# What "fully depleted" means for surface generation

## Where the assumption enters

A fully depleted interface with a uniform trap density $D_{it}$ per area and energy leaks

$$J_0=q\,n_i s_0,\qquad s_0=\frac{\pi}{2}\,\sigma v_{th}\,kT\,D_{it}. \tag{1}$$

Here $q$ is the elementary charge, $n_i$ the intrinsic density, $\sigma$ the capture cross section and $v_{th}$ the thermal velocity. I want to drop full depletion, meaning zero free carriers at the interface, and keep the other premises:

- The traps are independent, are in steady state and have a degeneracy factor of one.
- Electrons and holes are nondegenerate and share one capture coefficient $\sigma v_{th}$. Capture and emission do not depend on the field, and $\sigma v_{th}$ does not depend on energy.
- The band edges lie many $kT$ from the intrinsic level $E_i$, and I extend the energy integral to infinity.

I take $D_{it}$ as a mean over cells, so the currents below are means too.

Let $n$ and $p$ be the volume densities of electrons and holes at the interface, and let $x=(E-E_i)/kT$ label a trap. By detailed balance it emits electrons at the rate $\sigma v_{th}n_ie^{x}$ when filled and holes at the rate $\sigma v_{th}n_ie^{-x}$ when empty. Balancing emission against capture gives the occupancy

$$f=\frac{n+n_ie^{-x}}{n+p+2n_i\cosh x}.$$

The net rate of pair generation per trap is then the Shockley–Read–Hall rate

$$g=\sigma v_{th}\left[n_ie^{x}f-n(1-f)\right]=\sigma v_{th}\,\frac{n_i^2-np}{n+p+2n_i\cosh x}.$$

Each pair carries one charge $q$ through the junction, so $J=qD_{it}kT\int g\,dx$, positive for net generation. I write this as

$$J=J_0\left(1-\frac{np}{n_i^2}\right)F(b),\qquad F(b)=\frac1\pi\int_{-\infty}^{\infty}\frac{dx}{b+\cosh x},\qquad b=\frac{n+p}{2n_i}. \tag{2}$$

Since $\int\operatorname{sech}x\,dx=\pi$, I have $F(0)=1$, and setting $n=p=0$ returns (1).

The assumption therefore enters twice. In the numerator it needs $np\ll n_i^2$. In the denominator it needs $n+p\ll n_i$, which is the stronger demand: one carrier type can violate it while the product stays small. Electrons, for example, refill a trap before it can emit the hole that would complete the pair. At fixed $np$, the rate of the trap at $x$ is halved when $b=\cosh x$, so the traps at $E_i$ are throttled first.

## The first correction

I split the integrand with the identity

$$\frac1{b+\cosh x}=\frac1{\cosh x}-\frac{b}{\cosh^2x}+\frac{b^2}{\cosh^2x\,(b+\cosh x)}.$$

The integral of $\operatorname{sech}^2x$ is $2$ and that of $\operatorname{sech}^3x$ is $\pi/2$. Hence $F=1-2b/\pi$ plus a remainder between $0$ and $b^2/2$. The numerator contributes at second order, because $np/n_i^2\le b^2$ by the inequality of the arithmetic and geometric means. With $F\le1$ this gives

$$\boxed{\;\frac{J}{J_0}=1-\frac{n+p}{\pi n_i}+r,\qquad -b^2\le r\le \frac{b^2}{2}.\;} \tag{3}$$

The first correction lowers the current, and neither $\sigma$ nor $D_{it}$ appears in its relative size.

For larger $b$ I need the whole function. The substitution $t=e^x$ turns the integral in (2) into $\int_0^\infty 2\,dt/(t^2+2bt+1)$, and completing the square gives

$$F(b)=\frac2\pi\,\frac{\arccos b}{\sqrt{1-b^2}}\quad(b<1),\qquad F(b)=\frac2\pi\,\frac{\operatorname{arcosh}b}{\sqrt{b^2-1}}\quad(b>1). \tag{4}$$

Both branches tend to $2/\pi$ at $b=1$. Solving (4), I find that $F$ has lost a tenth at $(n+p)/n_i$ = 0.358 and a half at $(n+p)/n_i$ = 3.72. The scale for "depleted" in (1) is thus $n_i$, and the doping does not enter it.

## Along the drain edge

I model the interface under the oxide of a buried wordline, switched off, as a strip of width $W$ and length $L$. It runs from the p-type body, where the hole density is $p_0$, to the n-type storage node, where the electron density is $n_L$. The node is at a reverse voltage $V$ relative to the body. I add two premises for this model: the surface potential is linear along the strip, and the quasi-Fermi levels are flat, with $E_{Fn}$ set by the node and $E_{Fp}=E_{Fn}+qV$ by the body.

Define $a=qV/2kT$ and $\varepsilon=e^{-a}$, and let $u$ be the height of the mean of the two quasi-Fermi levels above the local $E_i$, in units of $kT$. Then

$$n=n_ie^{u-a},\qquad p=n_ie^{-u-a},\qquad b=\varepsilon\cosh u,\qquad \frac{np}{n_i^2}=\varepsilon^2.$$

Along the strip $u$ rises linearly from $u_1=-a-\ln(p_0/n_i)$ to $u_2=a+\ln(n_L/n_i)$, so

$$u_2-u_1=\frac{q(V+V_b)}{kT},\qquad V_b=\frac{kT}{q}\ln\frac{n_Lp_0}{n_i^2}.$$

Applying (1) to the whole strip would give $I_0=J_0WL$. Equation (2) gives instead

$$\frac{I}{I_0}=\frac{1-\varepsilon^2}{u_2-u_1}\int_{u_1}^{u_2}F(\varepsilon\cosh u)\,du. \tag{5}$$

I evaluate this for $\varepsilon\ll1$ and $n_L,p_0\gg n_i$. By (4), $F$ falls as $\ln(2b)/b$ at large $b$, so it decays exponentially in $|u|$ beyond both ends, and I extend the limits to infinity. The integrand in (2) is positive, so I may integrate over $u$ first. That integral has the same form as the one that defines $F$:

$$\int_{-\infty}^{\infty}\frac{du}{\varepsilon\cosh u+\cosh x}=\frac{2\operatorname{arcosh}(\varepsilon^{-1}\cosh x)}{\sqrt{\cosh^2x-\varepsilon^2}}\simeq\frac{2\left[a+\ln(2\cosh x)\right]}{\cosh x}.$$

The last step drops terms of relative order $\varepsilon^2$. For the remaining integral I put $\cos\theta=\operatorname{sech}x$:

$$\int_{-\infty}^{\infty}\frac{\ln(2\cosh x)}{\cosh x}\,dx=\int_{-\pi/2}^{\pi/2}\ln\frac{2}{\cos\theta}\,d\theta=2\pi\ln2.$$

Together these give $\int F\,du\simeq2a+4\ln2$, and so

$$\boxed{\;\frac{I}{I_0}\simeq\frac{V+4\ln2\;kT/q}{V+V_b}.\;} \tag{6}$$

I can read (6) as an effective generating length. The points where $p=n_i$ and $n=n_i$ lie at $u=-a$ and $u=a$, a distance $LV/(V+V_b)$ apart. Each end adds to this core the distance over which the potential changes by $2\ln2\;kT/q$.

## How large it is

I take $T$ = 360 K and $V$ = 1.0 V. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| $n_i$ | 5 × 10¹¹ cm⁻³ |
| $n_L$ | 1 × 10¹⁸ cm⁻³ |
| $p_0$ | 1 × 10¹⁷ cm⁻³ |
| $D_{it}$ | 1 × 10¹¹ cm⁻² eV⁻¹ |
| $\sigma$ | 1 × 10⁻¹⁵ cm² |
| $v_{th}$ | 1 × 10⁷ cm/s |
| $W$ | 20 nm |
| $L$ | 50 nm |
| Node capacitance $C$ | 10 fF |

Equation (1) gives $s_0$ = 48.7 cm/s and $I_0$ = 3.90 × 10⁻¹⁷ A.

At $u=0$, where $b$ is smallest, the relative correction in (3) has the size $2\varepsilon/\pi$ = 6.4 × 10⁻⁸. Near the node the picture reverses. Where $n$ has already fallen to a hundredth of $n_L$, equation (4) gives $F$ = 6.3 × 10⁻⁴, so that part of the strip has lost most of its electrons and still generates less than a thousandth of $J_0$.

For the whole strip, $V_b$ = 0.829 V and $4\ln2\;kT/q$ = 86.0 mV. The core is 27.3 nm long and each end adds 1.18 nm, for a generating length of 29.7 nm out of 50 nm. To check the two simplifications behind (6), I also integrate (5) numerically between its finite limits, holding $n_L$ and $p_0$ fixed as $V$ changes:

| $V$ (V) | $I/I_0$ from (6) | $I/I_0$ from (5) |
|---|---|---|
| 0.5 | 0.4410 | 0.4410 |
| 1.0 | 0.5939 | 0.5939 |
| 1.5 | 0.6811 | 0.6811 |

The two columns agree to better than one part in $10^4$. The ratio rises with $V$ because $V_b$ exceeds $4\ln2\;kT/q$: the throttled ends take up a fixed potential drop, which is a shrinking share of the total.

The local current stays at the full-depletion value over most of the core, between the marks $p=n_i$ and $n=n_i$, and falls to almost zero within a few nanometers outside it. The curve is $J/J_0$ from (2) and (4) along the strip, from the body on the left to the node on the right, at $V$ = 1.0 V and $T$ = 360 K with the assumed parameters. The area under it is the generating length of 29.7 nm, whereas (1) counts all 50 nm.

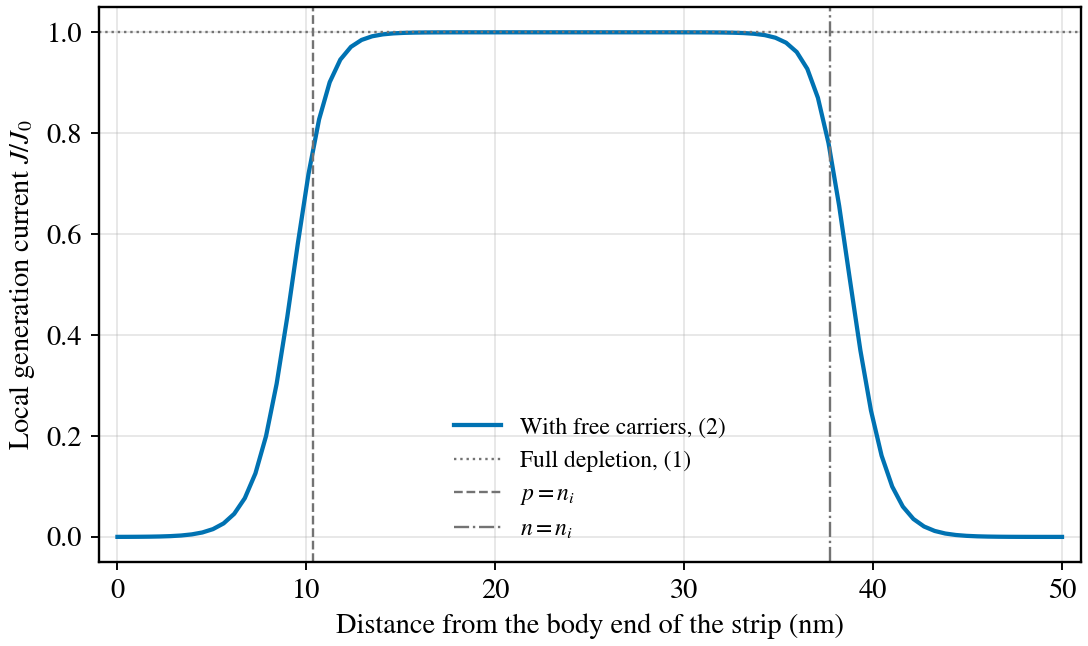

At 1.0 V the mean current is $I$ = 2.32 × 10⁻¹⁷ A, which is 41 % below $I_0$. The mean rate $I/C$ at which this path pulls down the node is 2.32 mV/s, against 3.90 mV/s from (1). To first order in the voltage lost, the time for this mean current to use up a given sensing margin is longer by a factor of 1.68 than full depletion of the strip predicts.